\section*{How a solute profile responds when grain boundaries move}

\textbf{Question.} A solute enters a thick polycrystalline metal layer from its surface, $z=0$. A fraction $f$ of the grain boundaries migrates. How does the profile respond if one quantity at a time is changed: anneal time $t$ doubled, lattice diffusivity $D$ doubled, segregation factor $s$ doubled, boundary speed $v$ quadrupled, or $f$ halved?

\subsection*{Model}

Boundaries are parallel planes normal to the surface, with spacing $d$ and width $\delta$. The lattice concentration beside a boundary is $c_b(z)$, that inside it $s\,c_b$, and $c_b(0)=c_0$ is fixed. Premises are $vt\gg\sqrt{Dt}$, $vt\gg s\delta$, depths and decay lengths $\gg\sqrt{Dt}$, and no strip swept twice.

In the frame of a moving boundary, the steady lattice profile ahead is $c_b e^{-vx/D}$, whose diffusive and convective fluxes cancel. Behind, the lattice carries away $v c_b$ per unit area. With boundary diffusivity $D_b$ and $P=s\delta D_b$,
\begin{equation}
P\,\frac{d^2c_b}{dz^2}=v\,c_b,\qquad c_b=c_0e^{-z/\lambda},\qquad \lambda=\sqrt{P/v}.
\end{equation}
Each moving boundary leaves a strip of width $vt$, so its class contributes to the layer average
\begin{equation}
\bar c_m=c_0\,\frac{f\,vt}{d}\,e^{-z/\lambda},\qquad
P=v\left(-\frac{d\ln\bar c_m}{dz}\right)^{-2}.
\end{equation}

For stationary boundaries, Fisher's approximation takes $c_b$ as constant in time when computing lateral diffusion. The loss to both grains is $2c_b\sqrt{D/(\pi t)}$, giving
\begin{equation}
\bar c_s=c_0\,\frac{4(1-f)}{d}\sqrt{\frac{Dt}{\pi}}\,e^{-z/\Lambda},\qquad
\Lambda=\sqrt P\left(\frac{\pi t}{4D}\right)^{1/4}.
\end{equation}
Since $\Lambda^2/\lambda^2=(\sqrt\pi/2)\,vt/\sqrt{Dt}\gg1$, moving boundaries form the steep branch and stationary ones the tail.

\subsection*{Prediction by reasoning}

\begin{itemize}
\item \textbf{Time:} the strip widens, so $\bar c_m$ doubles at every depth; its slope stays.
\item \textbf{Lattice diffusivity:} the boundary overtakes the solute ahead of it, so $\bar c_m$ stays.
\item \textbf{Segregation:} $P$ doubles, so solute reaches deeper.
\item \textbf{Speed:} the strip widens, but the boundary drains faster. $\bar c_m$ rises near the surface and falls at depth.
\item \textbf{Moving fraction:} $\bar c_m$ halves and the tail rises, so their crossing moves towards the surface.
\end{itemize}

\subsection*{Calculation}

Assumed model values are $v=$ 0.1 nm/s, $D=$ 0.01 nm$^2$/s, $s\delta=$ 1 nm, $D_b=$ 1000 nm$^2$/s, $d=$ 1000 nm and $f=$ 0.4. The anneal lasts 1000 s. The smallest $vt/\sqrt{Dt}$ among the cases is 22. The last two columns give the factor by which $\bar c_m$ changes at the stated depth.

\begin{center}
\begin{tabular}{lccc}
Change & $\lambda$ (nm) & 50 nm & 300 nm\\ \hline
none & 100 & 1 & 1\\
$t\to2t$ & 100 & 2 & 2\\
$D\to2D$ & 100 & 1 & 1\\
$s\to2s$ & 141 & 1.16 & 2.41\\
$v\to4v$ & 50 & 2.43 & 0.199\\
$f\to f/2$ & 100 & 1/2 & 1/2
\end{tabular}
\end{center}

For the speed change the factor is $4e^{-z/\lambda}$, with the original $\lambda$. It passes through 1 at $z=\lambda\ln4=$ 139 nm, where the response changes sign.

The branches cross, $\bar c_m=\bar c_s$, at
\begin{equation}
z_c=\frac{\ln\!\left[\dfrac{\sqrt\pi\,f\,vt}{4(1-f)\sqrt{Dt}}\right]}{1/\lambda-1/\Lambda}.
\end{equation}
Halving $f$ moves $z_c$ from 275 nm to 155 nm. The steep branch becomes shorter, while its slope, and hence the $P$ obtained from $\bar c_m$ at known $v$, remains the same.

The plot below shows the whole profile, $(\bar c_m+\bar c_s)/c_0$, after 1000 s for three of the changes, with all other quantities at their values above. Quadrupling $v$ raises the profile near the surface and lowers it beyond the marked depth $\lambda\ln4$, until both curves merge in the same tail. Halving $f$ lowers the steep part and lifts the tail, while doubling $s$ raises the profile at every depth shown.

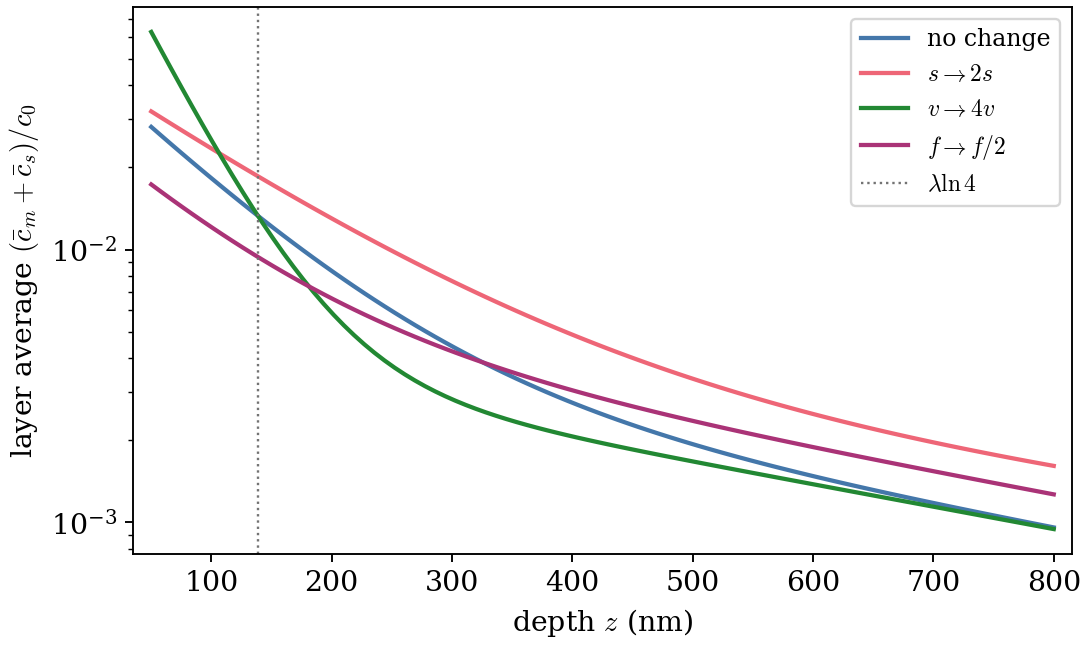

